Each contour in this map of a nitrogen gap joins conditions with equal $P$, the chance that one electron leaving the cathode starts a chain of avalanches that never dies out. The model uses rough typical gas coefficients and 0.01 electrons released per ion hitting the cathode. Read it by direction: up means more voltage, left means thinner gas.

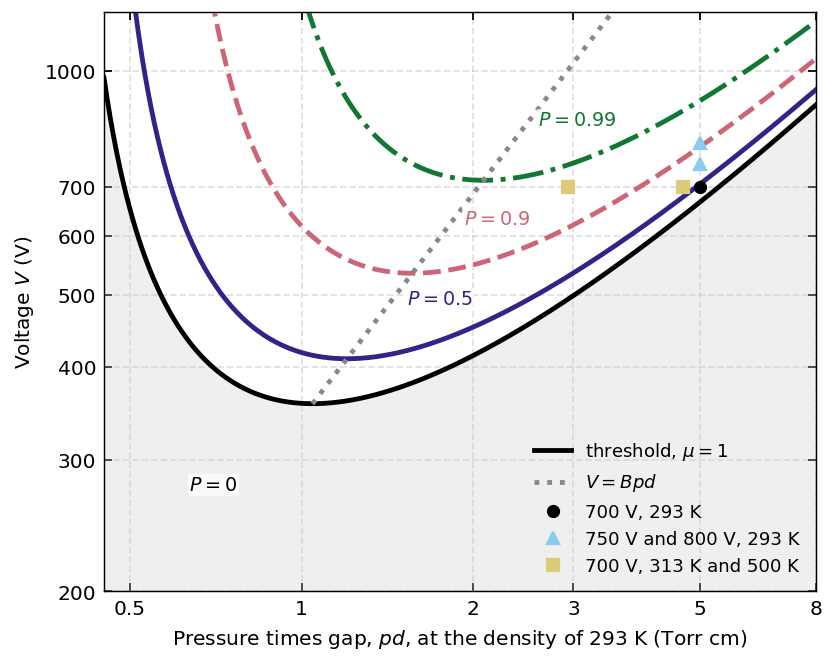

**Vertically, measure ratios.** The voltage axis is logarithmic, so equal heights are equal percentages. At $pd=5$ Torr cm, going from the black threshold curve (about 670 V) to the dashed one (about 790 V) takes 18% more voltage. At $pd=1$ the same climb, from about 360 to 620 V, takes about 70%. A few percent of voltage therefore matters much more on the right.

**Horizontally, look at the slope.** Heating at fixed pressure thins the gas. From the black dot, follow the yellow squares left: the first step is only 20 K, yet it already crosses a contour. Find the two contours that enclose the 500 K square to see what strong heating does.

**Then find where density stops mattering.** The dotted line meets every contour at its flat bottom. There, a small density change has almost no effect. At 700 V this happens near $pd=2$; thin the gas further and $P$ falls again, without ever having reached 0.99.